# Quasi-chemical critical temperature of island condensation

**The statement.** Molecules adsorb on a lattice whose sites each have $z>2$ nearest neighbours. Two molecules on neighbouring sites contribute the pair energy $w=-|w|<0$. In the quasi-chemical treatment the layer separates into dense islands and a dilute remainder below

$$kT_c=\frac{|w|}{2\ln\dfrac{z}{z-2}} .$$

For the square adsorption lattice, $z=4$ and $kT_c=|w|/(2\ln 2)$.

**On the symbols.** Write $\varepsilon=|w|$, $\eta=e^{\varepsilon/kT}$ and $a=\sqrt\eta=e^{\varepsilon/2kT}$. The coverage $\theta$ is the fraction of occupied sites, and $m=2\theta-1$. Each neighbour pair is counted once, so $M$ sites have $zM/2$ bonds. The binding energy and the internal partition function of a single adsorbed molecule are absorbed into the chemical potential $\mu$. They shift $\mu$ by an amount independent of $\theta$ and leave $d\mu/d\theta$ unchanged.

## First derivation: counting pairs

**On "the number of mixed pairs".** Give each bond a direction; on the square lattice, rightward or upward. Every site then starts two bonds and ends two. With periodic edges, counting occupied starts and occupied ends shows that occupied–empty and empty–occupied bonds are equally numerous. For other $z$ this equality is imposed. Let $p$ be the fraction of bonds of either mixed type. The four bond fractions are

$$p_{11}=\theta-p,\qquad p_{10}=p_{01}=p,\qquad p_{00}=1-\theta-p .$$

**On "the combinatorial factor".** Treat the bonds as if they could be assigned independently. Stirling's formula gives the logarithm of the number of assignments as $(zM/2)H$, with

$$H=-\left[(\theta-p)\ln(\theta-p)+2p\ln p+(1-\theta-p)\ln(1-\theta-p)\right].$$

This overcounts, since bonds that meet at a site must agree on its occupation. The correction is fixed by a sum rule: summed over $p$, the count must equal the number of ways to place $\theta M$ molecules on $M$ sites. The logarithm of that number is $Mh$, with

$$h=-\theta\ln\theta-(1-\theta)\ln(1-\theta).$$

The largest term of the uncorrected sum has $p=\theta(1-\theta)$, where $H=2h$. Its logarithm is $zMh$. A factor that depends on $\theta$ alone must therefore remove $(z-1)Mh$, and the entropy per site is

$$\frac{S}{Mk}=\frac z2H-(z-1)h .$$

**On "the quasi-chemical equation".** The free energy per site is

$$f=-\frac{z\varepsilon}{2}(\theta-p)-kT\left[\frac z2H-(z-1)h\right].$$

At fixed $\theta$ its derivative is

$$\frac{\partial f}{\partial p}=\frac{zkT}{2}\ln\frac{\eta\,p^2}{(\theta-p)(1-\theta-p)} .$$

The second derivative is positive, because it is $zkT/2$ times $1/(\theta-p)+2/p+1/(1-\theta-p)$. The stationary point is thus the minimum, and there

$$\frac{(\theta-p)(1-\theta-p)}{p^2}=\eta .$$

This has the form of a mass-action law for the exchange of two mixed pairs against one occupied and one empty pair. It is a quadratic equation for $p$, whose positive root is

$$p=\frac{2\theta(1-\theta)}{1+b},\qquad b=\sqrt{1+4(\eta-1)\theta(1-\theta)} .$$

**On "differentiate to obtain the isotherm".** Since $\partial f/\partial p=0$ at the minimum, the total derivative $\mu=df/d\theta$ equals the partial derivative at fixed $p$:

$$\frac{\mu}{kT}=-\frac{z\varepsilon}{2kT}+\frac z2\ln\frac{\theta-p}{1-\theta-p}-(z-1)\ln\frac{\theta}{1-\theta} .$$

Insert the root for $p$. The first ratio becomes

$$\frac{\theta-p}{1-\theta-p}=\frac{\theta}{1-\theta}\,\frac{b+m}{b-m} .$$

With $\ln[(1+x)/(1-x)]=2\,\mathrm{artanh}\,x$ the isotherm takes the form

$$\frac{\mu+z\varepsilon/2}{kT}=z\,\mathrm{artanh}\frac mb-(z-2)\,\mathrm{artanh}\,m .$$

**On "the slope vanishes first at half coverage".** In terms of $m$, $b^2=\eta-(\eta-1)m^2$. Hence $b\,db/dm=-(\eta-1)m$, and two identities follow:

$$b-m\frac{db}{dm}=\frac{\eta}{b},\qquad b^2-m^2=\eta(1-m^2).$$

They give

$$\frac{d}{dm}\,\mathrm{artanh}\frac mb=\frac{b-m\,db/dm}{b^2-m^2}=\frac{1}{b(1-m^2)} .$$

With $dm/d\theta=2$ and $1-m^2=4\theta(1-\theta)$, the slope of the isotherm is

$$\frac{d\mu}{d\theta}=\frac{kT}{2\theta(1-\theta)}\left[\frac zb-(z-2)\right].$$

The bracket is smallest where $b$ is largest. That is at $\theta=1/2$, where $b=a$. The slope there vanishes when

$$e^{\varepsilon/2kT_c}=\frac{z}{z-2},$$

and taking the logarithm gives the stated $T_c$.

**On "therefore the layer condenses".** A vanishing slope at one coverage has to be connected with two phases. Above $T_c$ the slope is positive at every coverage. At $T_c$ it is positive except at $\theta=1/2$. In both cases $\mu$ increases strictly with $\theta$, $f$ is strictly convex, and splitting the layer into two coverages raises its free energy.

Below $T_c$ consider $\Phi=f+z\varepsilon\theta/2$. The added term is linear in $\theta$, so it does not change the comparison between a uniform and a split layer of the same mean coverage. The isotherm shows that $d\Phi/d\theta$ is odd in $m$, so $\Phi$ is even in $m$. For $m>0$ this derivative starts at zero, first decreases, then increases, and diverges to $+\infty$ as $m\to1$. It thus has one positive zero $m_c$, and $\Phi$ has two equally deep minima at $m=\pm m_c$. A layer with $|m|<m_c$ lowers its free energy by splitting into these two coverages. The boundary between them has a cost per site that vanishes as both regions grow in all directions.

## Second derivation: recursion on a tree

**On "replace the lattice by a tree".** This route counts no pairs and uses no entropy formula. Take a tree without closed loops in which every interior site has $z$ neighbours. Cutting one bond leaves a branch whose root has $z-1$ further neighbours. Let $X_1$ and $X_0$ be the grand partition functions of the branch with its root occupied and empty. With $\lambda=e^{\mu/kT}$, one more generation gives

$$X_1'=\lambda(X_0+\eta X_1)^{z-1},\qquad X_0'=(X_0+X_1)^{z-1}.$$

The powers arise because the sub-branches are independent once the occupation of their common neighbour is fixed. The ratio $r=X_1/X_0$ obeys

$$r'=\lambda\left(\frac{1+\eta r}{1+r}\right)^{z-1}.$$

**On "the symmetric point".** Exchange occupied and empty sites. Apart from a constant, the energy $-\varepsilon\sum nn'-\mu\sum n$ keeps its form, with $\mu$ replaced by $-\mu-z\varepsilon$. The layer is symmetric under the exchange when $\mu=-z\varepsilon/2$. Measure the distance from this point by $\Delta=(\mu+z\varepsilon/2)/kT$ and set $r=e^{u}/a$. The recursion becomes

$$u'=\Delta+(z-1)g(u),\qquad g(u)=\ln\frac{1+ae^{u}}{a+e^{u}} .$$

The function $g$ is odd and bounded by $\pm\ln a$. Its derivative is

$$g'(u)=\frac{a^2-1}{a^2+1+2a\cosh u},$$

which is positive and largest at $u=0$:

$$g'(0)=\frac{a-1}{a+1}=\tanh\frac{\varepsilon}{4kT} .$$

**On "the edge is forgotten".** Start the recursion from a fully occupied edge, $u=+\infty$, and from an empty edge, $u=-\infty$. Since $g$ increases, the first sequence falls and the second rises. Each converges to a fixed point, and every other uniform edge gives a sequence between them.

If $(z-1)g'(0)\le1$, the function $u-(z-1)g(u)$ increases strictly, so each $\Delta$ has one fixed point. Both edges then lead to the same interior state, and there is one phase.

If $(z-1)g'(0)>1$, take $\Delta=0$. For $u>0$ the function $(z-1)g(u)-u$ is strictly concave, starts from zero with positive slope and tends to $-\infty$. It has one positive zero $u_*$. The fixed points are $0$ and $\pm u_*$. The full edge leads to $+u_*$ and the empty edge to $-u_*$, while $u=0$ is unstable because its slope exceeds one. The exchange of occupied and empty sites maps the two stable states onto each other, so they coexist at the same chemical potential.

The border between the two cases is

$$(z-1)\frac{a-1}{a+1}=1\quad\Longrightarrow\quad a=e^{\varepsilon/2kT_c}=\frac{z}{z-2},$$

which is again the stated result.

**On "the coverage of the two states".** An interior site joins $z$ branches, so

$$\frac{\theta}{1-\theta}=\lambda\left(\frac{1+\eta r}{1+r}\right)^z=e^{u+g(u)} .$$

At $\Delta=0$ a fixed point has $g(u)=u/(z-1)$. The coexisting coverages therefore satisfy $\theta/(1-\theta)=e^{\pm zu_*/(z-1)}$ and add up to one.

**On "the two methods are equivalent".** They agree in the whole isotherm. A bond of the tree joins two branches, so its occupied, mixed and empty fractions are in the ratio $p_{11}:p_{10}:p_{00}=\eta r^2:r:1$. This gives $p_{11}p_{00}/p_{10}^2=\eta$, the quasi-chemical equation. Eliminating the bracket between the equations for $r$ and $\theta$ gives

$$\lambda=r^z\left(\frac{1-\theta}{\theta}\right)^{z-1},\qquad r=\frac{p}{1-\theta-p} .$$

With the quasi-chemical equation this is the isotherm of the first derivation.

## Comments on the limits and on the square lattice

**On "vanishes for a chain".** As $z\to2$ from above, the logarithm in the denominator diverges and $T_c\to0$. At $z=2$ itself, the first route gives $d\mu/d\theta=kT/[b\,\theta(1-\theta)]>0$ at every $T>0$. The second gives $(z-1)g'(0)=\tanh(\varepsilon/4kT)<1$. Neither has a transition at a positive temperature.

**On "tends to the random-mixing value".** Random mixing sets $p=\theta(1-\theta)$ at every temperature. Then $f=-z\varepsilon\theta^2/2-kTh$, and

$$\frac{d^2f}{d\theta^2}=\frac{kT}{\theta(1-\theta)}-z\varepsilon$$

first vanishes at half coverage, when $kT=z\varepsilon/4$. The quasi-chemical value has the expansion

$$\frac{\varepsilon}{2\ln[z/(z-2)]}=\frac{z\varepsilon}{4}-\frac{\varepsilon}{4}+O\!\left(\frac{\varepsilon}{z}\right).$$

The ratio of the two values tends to one. Their difference at fixed $\varepsilon$ tends to $\varepsilon/4$; it tends to zero if $z\varepsilon$ is held fixed. Since $-\ln(1-x)>x$ for $0<x<1$, the choice $x=2/z$ shows that the quasi-chemical value is the lower one at every finite $z>2$.

| $z$ | quasi-chemical $kT_c/\lvert w\rvert$ | random mixing $kT_c/\lvert w\rvert$ |
|---|---|---|
| 3 | 0.455 | 0.750 |
| 4 | 0.721 | 1 |
| 6 | 1.23 | 1.50 |

**On "correlation lowers the critical temperature".** At $T_c$ and half coverage on the square lattice, $b=2$ and $p=1/6$. A neighbour of an occupied site is then occupied with probability $1-2p=2/3$, against $1/2$ for random mixing. Molecules thus gain part of the attraction while the layer is still uniform.

**On "the coexistence curve".** For $z=4$ it has a closed form. At $\mu=-2\varepsilon$ the isotherm reads $2\,\mathrm{artanh}(m/b)=\mathrm{artanh}\,m$. For $m\ne0$ the double-argument formula turns this into $2b=b^2+m^2$, or $(b-1)^2=1-m^2$. Put $s=\sqrt{1-m^2}$. Since $b\ge1$, $b=1+s$. Comparison with $b^2=1+(\eta-1)s^2$ gives $s=2/(\eta-2)$, hence

$$\theta_\pm=\frac12\left[1\pm\sqrt{1-\frac{4}{(\eta-2)^2}}\right],\qquad \eta\ge4 .$$

The two coverages merge at $\eta=4$, which is $kT_c=\varepsilon/(2\ln2)$.

**A worked layer.** Consider a model layer of precursor molecules on a square lattice of semiconductor surface sites, with an assumed attraction $|w|$ of 60 meV per neighbour pair. The quasi-chemical critical temperature of this model is 502 K; random mixing would give 696 K. At 450 K the layer is below $T_c$, and the coexisting coverages are 0.164 and 0.836. For a mean coverage of 0.30, conservation of molecules gives the fraction of the surface covered by dense islands:

$$\frac{\bar\theta-\theta_-}{\theta_+-\theta_-} .$$

Its value is 0.202.

Compared with random mixing, the quasi-chemical treatment gives a lower coexistence curve at every coverage shown, and the gap is widest near half coverage. Both curves are drawn for the square lattice with $|w|$ fixed at 60 meV; below each curve a uniform layer splits into two phases. The horizontal line at 450 K meets the quasi-chemical curve at the two coexisting coverages of the worked layer, and random mixing would set them further apart.

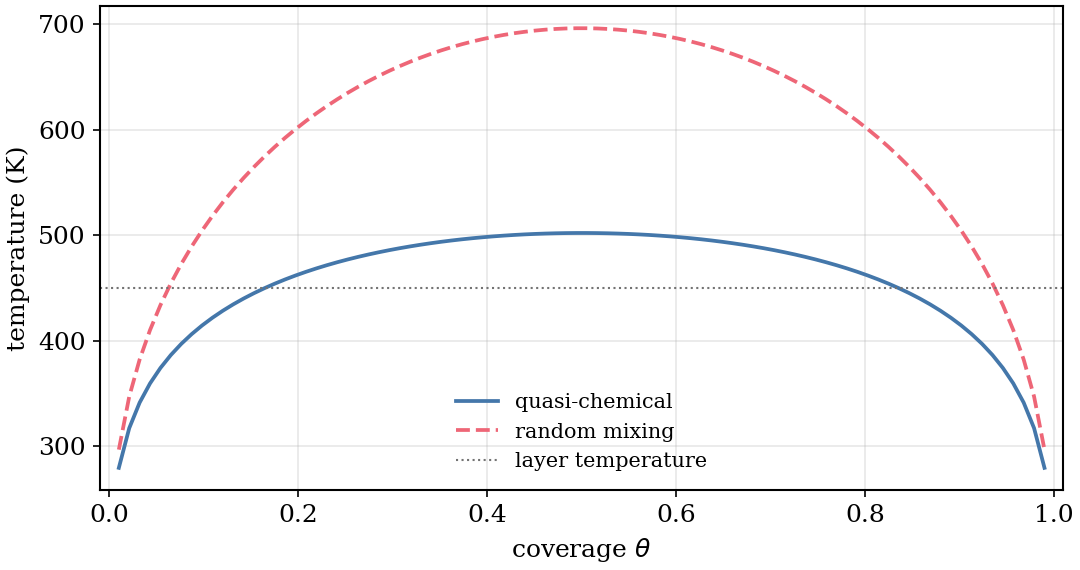

## What each route assumes

**Both routes.** The sites are equivalent and hold at most one molecule each. The interaction is a pair energy between nearest neighbours, it is attractive, and it does not depend on coverage or temperature. The layer is in equilibrium and large enough for boundary costs between phases to be dropped per site.

**Pair counting.** Bonds are assigned independently, and the resulting overcount is repaired by a factor that depends on coverage alone. The sum over pair numbers is replaced by its largest term. Each phase is uniform and is described by $\theta$ and $p$.

**Tree recursion.** The lattice is replaced by a loop-free tree with the same $z$. The state is read in the deep interior, with edge conditions that are uniform within a generation. On this tree the recursion needs no further closure. Applied to the square lattice, it omits the closed loops, the shortest of which passes through four sites.